# Zero-bow condition for a nitride stack after cooling

## Result

Layers $i=1,\dots,n$ of thickness $h_i$ and biaxial modulus $M_i$ lie on one face of an initially flat substrate. Growth ends at the uniform temperature $T_g$, and the wafer is then cooled to the uniform temperature $T_r$. To first order in the layer thicknesses, the bow at $T_r$ vanishes if and only if

$$\sum_{i=1}^{n} M_i h_i\left[e_i+(\alpha_i-\alpha_s)(T_g-T_r)\right]=0 .$$

Here $e_i$ is the elastic in-plane strain of layer $i$ at $T_g$, tension positive. The coefficients $\alpha_i$ and $\alpha_s$ are the in-plane thermal expansion coefficients of layer and substrate, averaged over the interval from $T_r$ to $T_g$.

When the sum is not zero, call it $F$. The curvature to first order is

$$\kappa=\frac{6F}{M_s h_s^2},$$

with $M_s$ and $h_s$ the biaxial modulus and thickness of the substrate. Positive $\kappa$ means that the edge of the wafer stands above its centre when the layers face up.

## Premises and conventions

1. The substrate is homogeneous, and it is flat and stress-free before growth. Layers and substrate are laterally uniform and stay bonded. Edge effects are left out.
2. Strains and slopes are small, and the deflection is small compared with the wafer thickness, so linear plate theory applies. No external force or moment acts.
3. Each material responds to equal in-plane strains $e$ in all directions with the equal in-plane stresses $\sigma=M e$, while the normal stress is zero. The moduli do not depend on temperature.
4. Cooling involves elastic and thermal strain alone: there is no plastic flow, cracking or change of composition.
5. The coordinate $z$ points from the substrate midplane towards the layers. The midplane of layer $i$ lies at $z_i$.

The reference length at each temperature is that of the free substrate at that temperature. The misfit strain $m_i(T)$ is the elastic strain that layer $i$ would have if it were held flat at this length. For the derivation, $e_i=m_i(T_g)$. Step 4 shows that the actual strain of the layer on the bent wafer may be used instead.

## Proof

### Step 1: biaxial moduli

For a hexagonal layer with its $c$ axis along the normal, let $e_z$ be the normal strain. Zero normal stress requires $2C_{13}e+C_{33}e_z=0$. The in-plane stress is $(C_{11}+C_{12})e+C_{13}e_z$, and elimination of $e_z$ gives

$$M_{\mathrm{hex}}=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .$$

For a cubic substrate with normal $\mathbf n=(1,1,1)/\sqrt3$, the strain tensor is $e(\mathbf 1-\mathbf n\mathbf n^T)+e_z\mathbf n\mathbf n^T$. In the cubic axes its diagonal entries are $(2e+e_z)/3$ and its off-diagonal entries $(e_z-e)/3$. With $K=C_{11}+2C_{12}$, the corresponding stress entries are

$$p=\frac{K(2e+e_z)}{3},\qquad s=\frac{2C_{44}(e_z-e)}{3}.$$

This stress tensor has the eigenvalue $p+2s$ along $\mathbf n$ and $p-s$ for every direction in the plane. There is therefore no shear traction on the surface. Setting $p+2s=0$ gives

$$e_z-e=-\frac{3K e}{K+4C_{44}} .$$

The in-plane stress is then $p-s=-3s=-2C_{44}(e_z-e)$, so

$$M_{(111)}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

### Step 2: misfit strain after cooling

Let $\ell_s(T)$ and $\ell_i(T)$ be the stress-free lengths of corresponding pieces of substrate and layer. By definition $1+m_i=\ell_s/\ell_i$. Since $\alpha=d\ln\ell/dT$,

$$\ln\frac{1+m_i(T_r)}{1+m_i(T_g)}=-\int_{T_r}^{T_g}\alpha_s\,dT+\int_{T_r}^{T_g}\alpha_i\,dT .$$

The right side equals $(\alpha_i-\alpha_s)(T_g-T_r)$ with the averaged coefficients. To first order in the strains, $\ln(1+m)=m$, and therefore

$$m_i\equiv m_i(T_r)=e_i+(\alpha_i-\alpha_s)(T_g-T_r).$$

A layer that contracts more than the substrate thus gains tension on cooling.

### Step 3: force and moment balance

A uniformly curved plate has the deflection $w=\kappa r^2/2$ and the in-plane strain $\varepsilon_0-\kappa z$ relative to the free substrate. The stress is $M_s(\varepsilon_0-\kappa z)$ in the substrate and $M_i(m_i+\varepsilon_0-\kappa z)$ in layer $i$. Define

$$F=\sum_i M_i h_i m_i,\qquad G=\sum_i M_i h_i m_i z_i,$$

$$A_0=M_s h_s+\sum_i M_i h_i,\qquad A_1=\sum_i M_i h_i z_i,$$

$$A_2=\frac{M_s h_s^3}{12}+\sum_i M_i h_i\left(z_i^2+\frac{h_i^2}{12}\right).$$

The substrate does not contribute to $A_1$ because $z$ is measured from its midplane. Zero total force, $\int\sigma\,dz=0$, and zero total moment, $\int\sigma z\,dz=0$, read

$$A_0\varepsilon_0-A_1\kappa+F=0,\qquad A_1\varepsilon_0-A_2\kappa+G=0 .$$

The first equation gives $\varepsilon_0=(A_1\kappa-F)/A_0$. Insertion into the second gives

$$\kappa=\frac{A_0G-A_1F}{A_0A_2-A_1^2}.$$

The denominator is positive by the Cauchy–Schwarz inequality, applied to the functions $1$ and $z$ with the positive weight $M(z)$. This curvature holds for any ratio of layer to substrate thickness within the premises.

### Step 4: thin-film limit

Write $h_i=\eta a_i$ with fixed $a_i$, and let $\eta\to0$. Then $F$ and $A_1$ are of order $\eta$. Each layer midplane satisfies $z_i=h_s/2+O(\eta)$, so

$$G=\frac{h_s}{2}F+O(\eta^2),\qquad A_0=M_sh_s+O(\eta),\qquad A_2=\frac{M_sh_s^3}{12}+O(\eta).$$

The product $A_1F$ is of order $\eta^2$ and drops out of the first-order term. Hence

$$\kappa=\frac{G}{A_2}+O(\eta^2)=\frac{6F}{M_sh_s^2}+O(\eta^2).$$

The prefactor is positive, so the first-order curvature vanishes if and only if $F=0$. With $m_i$ from Step 2, this is the stated condition.

It remains to justify the use of the actual strain at $T_g$. That strain is $e_i+\varepsilon_0-\kappa z$, with $\varepsilon_0$ and $\kappa$ taken at $T_g$. Both are of order $\eta$ by Step 3. Multiplication by $M_ih_i$ makes the difference of order $\eta^2$, so the first-order condition is the same for either definition. $\blacksquare$

## Consequences

**Bow at the end of growth.** At $T_g$ the thermal terms are absent, and the curvature is $\kappa_g=6\sum_iM_ih_ie_i/(M_sh_s^2)$. If the stack meets the zero-bow condition, then

$$\kappa_g=-\frac{6(T_g-T_r)}{M_sh_s^2}\sum_i M_ih_i(\alpha_i-\alpha_s).$$

With $\alpha_i>\alpha_s$ for every layer, the wafer must be convex towards the layers at $T_g$ to become flat at $T_r$.

**Low-temperature interlayers.** Suppose an interlayer has the misfit strain $e_L$ at its deposition temperature $T_L$ and is heated to $T_g$ without relaxation. Step 2, applied between $T_L$ and $T_g$, gives

$$e_i=e_L-(\alpha_i-\alpha_s)(T_g-T_L),$$

where the coefficients are averaged from $T_L$ to $T_g$. If the interlayer relaxes during heating or later growth, $e_i$ is the strain left at $T_g$ when growth ends.

**Closing thickness.** If all layers but the last are fixed, and $e_n$ does not depend on $h_n$, the condition is linear in $h_n$:

$$h_n=-\frac{\sum_{i<n}M_ih_im_i}{M_nm_n}.$$

A positive thickness exists when $m_n$ and the sum over the other layers have opposite signs. If that sum is tensile, the last layer must remain compressive after cooling, $e_n<-(\alpha_n-\alpha_s)(T_g-T_r)$.

## Illustration: GaN on Si(111) with two AlN interlayers

A model stack is cooled from 1300 K to 300 K. The substrate is 1 mm thick and has a radius of 75 mm. The task is to find the thickness of the top GaN layer that gives zero bow.

The elastic constants of Si and AlN are compiled values (Oses 2018):

- Si: $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa, $C_{44}$ = 79.51 GPa.
- AlN: $C_{11}$ = 410.5 GPa, $C_{12}$ = 148.5 GPa, $C_{13}$ = 98.9 GPa, $C_{33}$ = 388.5 GPa.

Step 1 gives $M_s$ = 229 GPa for Si(111) and $M$ = 509 GPa for AlN with its $c$ axis along the normal. The GaN layers have an assumed modulus of 450 GPa. The assumed mean expansion differences $\alpha_i-\alpha_s$ are 2.0 × 10⁻⁶ K⁻¹ for GaN and 1.5 × 10⁻⁶ K⁻¹ for AlN. The strains $e_i$ in the table are assumed too, and each is uniform within its layer and independent of the thickness of the top layer.

| Layer, from the substrate up | $h_i$ (nm) | $e_i$ (%) | $m_i$ (%) | $M_ih_im_i$ (N/m) |
|---|---:|---:|---:|---:|
| AlN buffer | 100 | 0.2 | 0.350 | 178 |
| GaN | 500 | −0.1 | 0.100 | 225 |
| AlN interlayer | 10 | 0.5 | 0.650 | 33.1 |
| GaN | 500 | −0.25 | −0.0500 | −112 |
| AlN interlayer | 10 | 0.5 | 0.650 | 33.1 |
| GaN, top | to be found | −0.3 | −0.100 | to be found |

The five fixed layers contribute 357 N/m in total. The top layer must supply the opposite force per length, so

$$h_6=-\frac{\sum_{i<6}M_ih_im_i}{M_6m_6},$$

which gives **$h_6$ = 793 nm** for the model stack.

At the end of growth the curvature is −0.0447 m⁻¹. Since $w=\kappa r^2/2$, the height of the edge relative to the centre is −0.126 mm. The negative sign means that the wafer is convex towards the layers. The magnitude is below one fifth of the substrate thickness. Cooling removes this bow to first order in the layer thicknesses.

Top-layer thickness $h_6$ is varied in the plot of the first-order edge height at 1300 K and 300 K, with the five other layers, all strains $e_i$ and the substrate (thickness 1 mm, radius 75 mm) held fixed. Both heights fall as the top layer thickens, more steeply at $T_g$ than at $T_r$. The line for $T_r$ crosses zero at 793 nm, while at $T_g$ the wafer is convex towards the layers over the whole range shown.

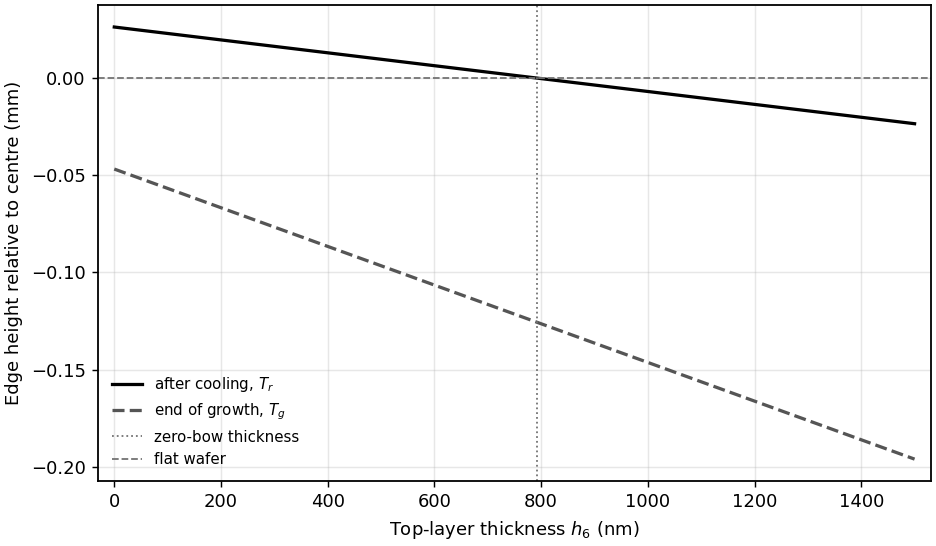

The full curvature of Step 3 tests the thin-film limit. Setting $A_0G-A_1F=0$ for the same six layers gives a top-layer thickness of 790 nm, which agrees with the thin-film result within one percent.